# Subject: Use β² = k_F²/3 for the mean free paths

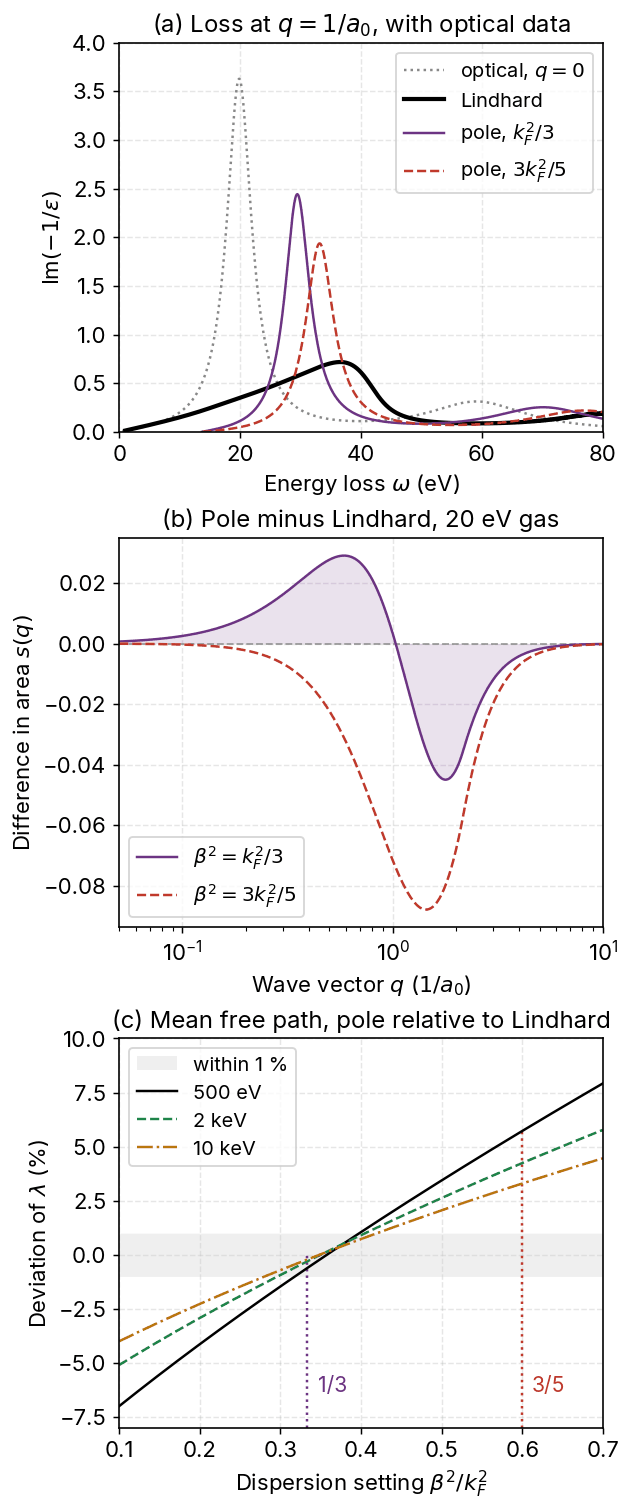

Hi Nandini,

Set $\beta^2/k_F^2$ to 1/3 in your electron-transport code. For energies from 500 eV to 10 keV, that keeps the mean free path $\lambda$ within your 1 % tolerance of the full Lindhard calculation. The other preset, 3/5, doesn't.

Here $\lambda$ is the average distance a fast electron travels between collisions that cost it energy. The metal is a model with two loss peaks, at 20 and 60 eV, built up from many electron gases. The Lindhard calculation treats the response of each gas in full. Your code replaces each response by a single sharp mode, or "pole". The setting $\beta^2$ fixes how fast the mode's energy rises with the wave vector $q$ handed over in the collision, and $k_F$ is the largest wave vector of the electrons in the gas at rest.

## Reading off the setting

Go to panel (c) and follow the solid black line, for 500 eV, through the grey band. The two places where it enters and leaves are your limits on the horizontal axis. The black line is the steepest of the three, so a setting that passes there passes at 2 and 10 keV too.

Now see where 1/3 sits between those limits: much nearer the lower one. If your input file accepts only a rounded number, round up. With 0.35 you stay well inside, but with 0.30 the path at 500 eV comes out about 1.5 % too short.

You could tune the setting to the point where the lines cross zero, but that would gain only a few tenths of a percent, and for this model metal alone. I'd keep 1/3.

## Why 1/3 works, and what not to use it for

The value 3/5 has a respectable origin: it gives the correct first rise of the mode's energy at small $q$. Panel (b) shows this for a gas whose mode starts at 20 eV. At the far left, the dashed red curve lies on zero, while the purple one is already lifting off. So the setting that is better at small $q$ gives the worse mean free path.

The reason is that $\lambda$ depends on a sum over all $q$. The quantity $s(q)$ is the area under the loss curve at one $q$, scaled to be 1 at $q=0$. The collision rate adds up $s(q)$ over equal steps of $\ln q$, so on this logarithmic axis you can judge the result by the areas you see. The purple curve has one shaded lobe above zero and one below, and they nearly cancel. The red curve has only a dip: too few collisions, hence too long a path.

You can estimate the damage from the dip. It is about 0.09 deep, and at half its depth it runs from $q\approx0.7$ to $q\approx2.4$. Its area is therefore roughly

$$0.09\times\ln\frac{2.4}{0.7}\approx0.11.$$

For this gas, the whole sum with the 3/5 setting is about 2.3 at 500 eV. A faster electron can also make collisions with smaller $q$, because the lower limit falls as one over its speed. Going to 10 keV, 20 times the energy, adds a stretch of $\ln\sqrt{20}\approx1.5$ where $s$ is close to 1, so the sum grows to about 3.8. The missing area stays nearly the same:

- at 500 eV: $0.11/2.3\approx5\,\%$
- at 10 keV: $0.11/3.8\approx3\,\%$

Compare these with the black and orange lines above the 3/5 mark in panel (c). The plotted values are slightly higher, since my estimate leaves out the tails of the dip and uses one gas instead of the whole metal. It does explain why the lines become flatter with energy, and why going to higher energy is a slow cure for a poor setting: the error shrinks only as the logarithm grows.

Because 1/3 succeeds by cancellation, use it for $\lambda$ but not for the detailed loss spectrum. Panel (a) shows that spectrum at $q=1/a_0$, where $a_0$ is the Bohr radius. The Lindhard curve is a broad hump, while the purple pole is a narrow peak some 7 eV below the hump's maximum. The red peak is actually closer. Yet at this same $q$, the purple curve in panel (b) is almost at zero: the area is nearly right although the shape is wrong. If you later need to draw random energy losses for collisions with a given $q$, take the Lindhard curve.

Two things for your error budget. The 1 % is agreement with the Lindhard calculation; how well that describes a real metal is a separate question. And both calculations are nonrelativistic. At 10 keV the true squared speed is about 3 % below the value they use, which is more than your tolerance, so that correction has to be made separately, whichever setting you choose.

Best wishes,
Tomasz